# How far DKH1 lies below Dirac for hydrogenic s levels

**Conventions.** One electron moves in the field of a fixed point charge $Z$. I set $\hbar=m=c=1$, so energies are in $mc^2$, momenta in $mc$ and lengths in $\hbar/mc$. The coupling is $g=Z\alpha$ and the potential is $V=-g/r$. Energies include the rest energy. Fourier transforms are $F\{f\}(\mathbf p)=\int d^3r\,e^{-i\mathbf p\cdot\mathbf r}f(\mathbf r)$, with $d^3p/(2\pi)^3$ in momentum integrals. I write

$$E_p=\sqrt{1+p^2},\qquad A_p=\sqrt{\frac{E_p+1}{2E_p}},\qquad \mathbf R_p=\frac{\mathbf p}{E_p+1},\qquad R_p=|\mathbf R_p| .$$

DKH1 is the Douglas–Kroll–Hess Hamiltonian of first order in $V$: I apply the free-particle Foldy–Wouthuysen transformation and keep the block of positive energy. $E_1$ denotes its eigenvalue and $E$ the Dirac eigenvalue of the same level. I work at small $g$, where $E>0$.

## Problem 1. What does DKH1 leave out, and with which sign?

Write the Dirac equation in blocks of free positive-energy and negative-energy states. Find the term missing from DKH1, its sign, and a bound on the effect of $V$ among the negative-energy states.

**Solution.** A two-component function $\varphi$ becomes a free positive-energy spinor through

$$\varphi(\mathbf k)\;\mapsto\;A_k\begin{pmatrix}\varphi\\ \boldsymbol\sigma\cdot\mathbf R_k\,\varphi\end{pmatrix}.$$

This map keeps the norm, because $A_k^2(1+R_k^2)=1$. The Dirac Hamiltonian between such spinors is

$$h_{+}=E_p+A_p\left[V+(\boldsymbol\sigma\cdot\mathbf R_p)\,V\,(\boldsymbol\sigma\cdot\mathbf R_p)\right]A_p ,$$

which is DKH1. Hence DKH1 is the no-pair Hamiltonian with free projectors.

The full equation also couples to the negative-energy part $\Phi_-$:

$$E\Phi_+=h_+\Phi_++V_{+-}\Phi_-,\qquad E\Phi_-=(-E_p+V_{--})\Phi_-+V_{-+}\Phi_+ .$$

I eliminate $\Phi_-$ and get $E\Phi_+=(h_++W)\Phi_+$ with

$$W=V_{+-}\,\frac{1}{E+E_p-V_{--}}\,V_{-+}.$$

The potential is attractive, so $-V_{--}\ge 0$. The denominator is positive for $E>0$, and $W$ is a positive operator. To first order in $W$,

$$E-E_1=\langle W\rangle\ge 0 ,$$

so DKH1 puts the level too low.

For the bound I use Kato's inequality, $1/r\le(\pi/2)|\mathbf p|$. It gives $-V_{--}\le(\pi g/2)E_p\le(\pi g/2)(E+E_p)$. With $W_0=V_{+-}(E+E_p)^{-1}V_{-+}$ this means

$$\frac{W_0}{1+\pi g/2}\;\le\;W\;\le\;W_0 .$$

The potential inside the negative-energy space therefore changes $\langle W\rangle$ by a relative amount of order $g$ at most. At leading order I may use $W_0$, and also set $E=1$ in it, since $1-E$ is of order $g^2$.

## Problem 2. The spinor factor

Find the squared overlap of a positive-energy spinor of momentum $\mathbf k$ with the negative-energy states of momentum $\mathbf p$, summed over their spin. Then let $\mathbf k\to0$.

**Solution.** The negative-energy spinors at $\mathbf p$ are

$$A_p\begin{pmatrix}-\boldsymbol\sigma\cdot\mathbf R_p\,\chi\\ \chi\end{pmatrix},$$

which are orthogonal to the positive-energy ones at the same momentum. The overlap is

$$A_pA_k\,\chi^\dagger\,\boldsymbol\sigma\cdot(\mathbf R_k-\mathbf R_p)\,\varphi .$$

I sum over two orthogonal $\chi$ and use $(\boldsymbol\sigma\cdot\mathbf D)^2=D^2$ for a real vector $\mathbf D$. For normalised $\varphi$ the result is $A_p^2A_k^2|\mathbf R_k-\mathbf R_p|^2$. At $\mathbf k=0$ it becomes

$$A_p^2R_p^2=\frac{E_p-1}{2E_p}.$$

The factor vanishes as $p^2/4$ for small $p$. That zero keeps the next integral finite at its lower end.

## Problem 3. The contact strength

Let the bound state have momenta of order $g$, and let the intermediate momentum be of order 1. Evaluate $\langle W_0\rangle$ at leading order in $g$.

**Solution.** At fixed $\mathbf k/g$ and $g\to0$, $A_k\to1$, $R_k\to0$ and $E_k-1\to k^2/2$, so $h_+-1$ goes over into the Schrödinger Hamiltonian. My premise is that $\varphi$ may be replaced by the Schrödinger function $\psi$, taken real, in the leading term of $\langle W_0\rangle$.

The Fourier transform of the potential is $-4\pi g/p^2$. For $p\gg k$ I can take $V(\mathbf p-\mathbf k)\approx V(\mathbf p)$ out of the integral over $\mathbf k$. What remains is $\int d^3k\,\tilde\psi(\mathbf k)/(2\pi)^3=\psi(0)$. With the factor from Problem 2 and the denominator $E_p+1$,

$$\langle W_0\rangle=\psi(0)^2\int\frac{d^3p}{(2\pi)^3}\left(\frac{4\pi g}{p^2}\right)^2\frac{E_p-1}{2E_p(E_p+1)} .$$

The angular integral gives $4\pi$. With $p^2=(E_p-1)(E_p+1)$ I find

$$\langle W_0\rangle=4g^2\psi(0)^2\int_0^\infty\frac{dp}{E_p(E_p+1)^2}.$$

Now I put $p=\sinh t$, so $dp/E_p=dt$, and then $v=t/2$:

$$\int_0^\infty\frac{dt}{(1+\cosh t)^2}=\frac12\int_0^\infty\frac{dv}{\cosh^4v}=\frac12\cdot\frac23=\frac13 .$$

Therefore

$$\langle W_0\rangle=\frac43\,g^2\,\psi(0)^2 .$$

The integrand is finite at $p=0$. The region $p\sim g$, where $V(\mathbf p-\mathbf k)\approx V(\mathbf p)$ is not justified, has a width of order $g$ and so enters one order later. Problem 5 checks this on the 2s function.

## Problem 4. The result for any ns level

Find $\psi_{ns}(0)^2$ and write down the leading error of DKH1.

**Solution.** In these units the Schrödinger function is

$$\psi_{ns}=N\,e^{-x/2}L^{(1)}_{n-1}(x),\qquad x=\frac{2gr}{n}.$$

The associated Laguerre polynomials satisfy

$$\int_0^\infty x^2e^{-x}\left[L^{(1)}_{n-1}(x)\right]^2dx=2n^2,\qquad L^{(1)}_{n-1}(0)=n .$$

Normalisation requires $4\pi N^2(n/2g)^3\,2n^2=1$. Hence

$$\psi_{ns}(0)^2=N^2n^2=\frac{g^3}{\pi n^3}.$$

I insert this in Problem 3 and restore the units:

$$\boxed{E_{\rm DKH1}-E_{\rm Dirac}=-\frac{4\,(Z\alpha)^5}{3\pi n^3}\,mc^2}$$

at leading order in $Z\alpha$. The power is odd because the three powers of $g$ in the density meet two powers of the potential.

## Problem 5. The same sum with the real 2s function

Replace the point density by the full 2s function, and keep the lower component of the bound state to first order in its momentum. Reduce $\langle W_0\rangle$ at $E=1$ to one integral.

**Solution.** I take the spinor with upper part $\psi$ and lower part $\tfrac12\boldsymbol\sigma\cdot\mathbf k\,\psi$, which is the small-$k$ form of the spinor in Problem 1. With $\lambda=g/2$,

$$\psi=\psi(0)(1-\lambda r)e^{-\lambda r},\qquad \nabla\psi=-g\,\psi(0)\,\hat{\mathbf r}\left(1-\tfrac{\lambda r}{2}\right)e^{-\lambda r}.$$

Projected on negative energy, the amplitude is $A_p\,\boldsymbol\sigma\cdot\mathbf M$ with

$$\mathbf M=\tfrac12F\{V(-i\nabla\psi)\}-\mathbf R_pF\{V\psi\}.$$

The second transform is elementary:

$$F\{V\psi\}=-4\pi g\,\psi(0)\,\frac{p^2-\lambda^2}{(p^2+\lambda^2)^2}.$$

For the first one, $F\{\hat{\mathbf r}f(r)\}=-4\pi i\,\hat{\mathbf p}\int_0^\infty r^2j_1(pr)f(r)\,dr$, and I need

$$\int_0^\infty r\left(1-\tfrac{\lambda r}{2}\right)j_1(pr)e^{-\lambda r}dr=\frac{\arctan(p/\lambda)}{p^2}-\frac{\lambda}{p(p^2+\lambda^2)}-\frac{\lambda p}{(p^2+\lambda^2)^2}.$$

Together they give $\mathbf M=4\pi g\,\psi(0)\,\hat{\mathbf p}\,G(p)/p^2$, where

$$G=R_p\frac{p^2(p^2-\lambda^2)}{(p^2+\lambda^2)^2}-\lambda\arctan\frac p\lambda+\frac{\lambda^2p\,(2p^2+\lambda^2)}{(p^2+\lambda^2)^2}.$$

Since $A_p^2/(E_p+1)=1/(2E_p)$,

$$\langle W_0\rangle=4g^2\psi(0)^2J(g),\qquad J(g)=\int_0^\infty\frac{G^2}{p^2E_p}\,dp .$$

For $g\to0$ at fixed $p$, $G\to R_p$ and the integrand becomes that of Problem 3, so $J\to1/3$.

## Problem 6. The next term of this integral

Find $J(g)-1/3$ to first order in $g$, including the logarithm.

**Solution.** I split the integral at a momentum $\mu$ with $g\ll\mu\ll1$.

*Above $\mu$.* Here $G=R_p-\pi g/4$ to first order in $g$. The cross term contributes

$$-\frac{\pi g}{2}\int_\mu^\infty\frac{dp}{pE_p(E_p+1)}=-\frac{\pi g}{4}\left[\ln\frac2\mu-\frac12\right].$$

I did this integral with $u=R_p$, which turns it into $\tfrac12\int(1-u^2)\,du/u$ from $\mu/2$ to 1.

*Below $\mu$.* Here $E_p=1$ and $R_p=p/2$. With $p=\lambda x$ the amplitude simplifies to

$$\frac{G}{\lambda x}=\frac12+\frac a2-b,\qquad a=\frac1{1+x^2},\qquad b=\frac{\arctan x}{x}.$$

I subtract the $1/4$ already counted in the leading integral. The remainder is

$$\frac g2\int_0^X\left[\frac{a^2}4+b^2+\frac a2-b-ab\right]dx,\qquad X=\frac{2\mu}g .$$

The pieces for large $X$ are:

- $\int a^2dx=\pi/4$ and $\int a\,dx=\pi/2$.
- $\int ab\,dx=\int_0^{\pi/2}\theta\cot\theta\,d\theta=(\pi/2)\ln2$, with $x=\tan\theta$.
- $\int b^2dx=2\int ab\,dx=\pi\ln2$, by parts.
- $\int_0^Xb\,dx=(\pi/2)\ln X$ up to terms of order $1/X$, from $\arctan x=\pi/2-\arctan(1/x)$ for $x>1$.

So this region adds

$$\frac{\pi g}{4}\left[\frac18+\frac12+\ln2-\ln\frac{2\mu}{g}\right].$$

In the sum $\mu$ drops out:

$$J(g)=\frac13-\frac{\pi g}4\left[\ln\frac2g-\frac98\right]+\dots$$

For the 2s level the second-order expression therefore reads

$$-\langle W_0\rangle=-\frac{g^5}{6\pi}+\frac{g^6}{8}\left[\ln\frac2g-\frac98\right]+\dots$$

The next term is of order $(Z\alpha)^6\ln(1/Z\alpha)$, with a sign opposite to the leading one. By the bound of Problem 1, $V_{--}$ changes the leading term by a relative amount of order $g$ without a logarithm, so it leaves the coefficient of the logarithm alone. The constant $9/8$ belongs to the integral $J$ with its Schrödinger function and free denominator.

## Problem 7. C$^{5+}$, level 2s

Evaluate the leading error for $Z=6$, $n=2$. Compare it with the relativistic lowering of the level in the Dirac equation and with the integral of Problem 5.

**Solution.** The coupling is $g=$ 0.04378. The boxed formula gives

$E_{\rm DKH1}-E_{\rm Dirac}=$ −4.36 meV.

For scale I take the Dirac energy of 2s,

$$E=\sqrt{\frac{1+\sqrt{1-g^2}}2}=1-\frac{g^2}8-\frac{5g^4}{128}-\dots$$

The part beyond the Schrödinger value lowers the level by 73.4 meV. The leading ratio of the DKH1 error to this lowering is $64g/(15\pi)$. With the energies above, the error is 5.9 percent of the lowering. It has the same direction, so at this order DKH1 exaggerates the relativistic lowering.

Now the 2s function itself. The integral of Problem 5 gives $3J=$ 0.716, and

| Quantity for C$^{5+}$ 2s | Value in meV |
|---|---|
| Leading formula, $g^5mc^2/(6\pi)$ | 4.36 |
| Second-order sum with the 2s function, $4g^2\psi(0)^2J\,mc^2$ | 3.12 |

The sum with the 2s function is 28 percent smaller than the leading formula, in the direction given by the logarithm of Problem 6.

$Z$ is varied in the figure at fixed level 2s, which shows the second-order sum with the 2s function divided by the leading formula, that is $3J$, and its expansion from Problem 6. Both curves fall further below the leading value 1 as $Z$ grows. At $Z=6$ they are still close together, at 0.716 for the integral and 0.722 for the expansion.

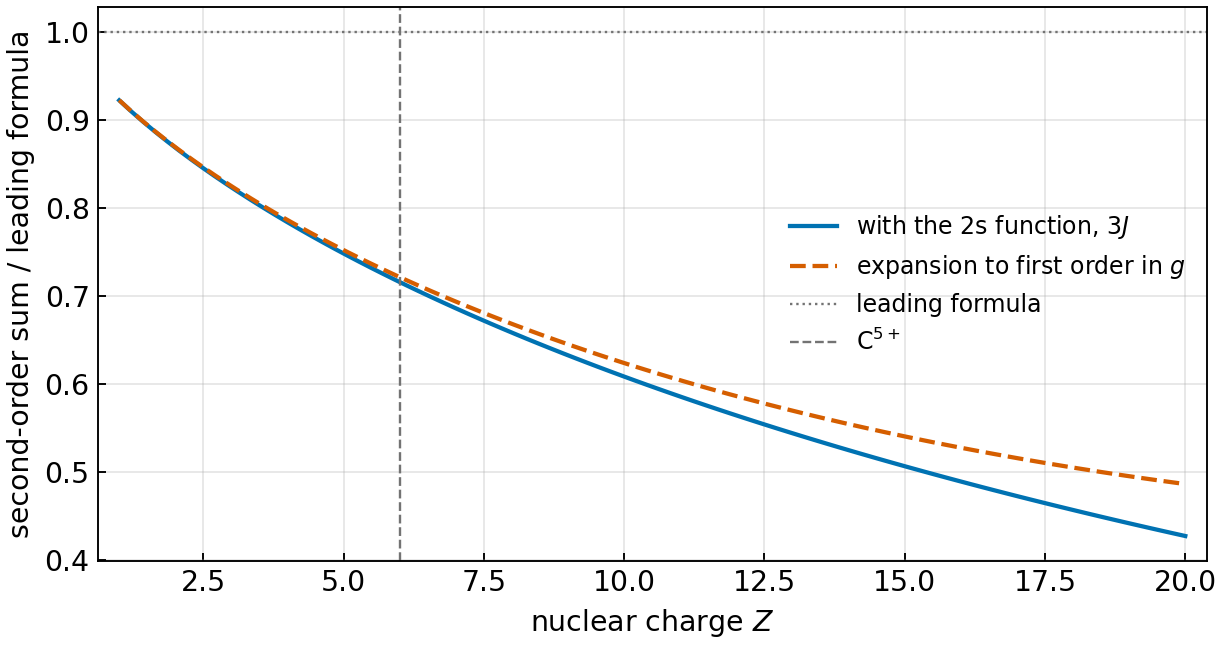

The bound of Problem 1 also limits what $V_{--}$ can do to this number. The denominator $E+E_p$ in place of $1+E_p$ raises the sum by a factor of at most $2/(1+E)$. With the spinor of Problem 5, $\langle W\rangle$ then lies between 2.92 and 3.12 meV. This whole interval is below the leading value.

So for C$^{5+}$ 2s the leading law gives a DKH1 level that is 4.36 meV too deep. The premises are a fixed point nucleus, the Dirac energy as reference, and leading order in $Z\alpha$.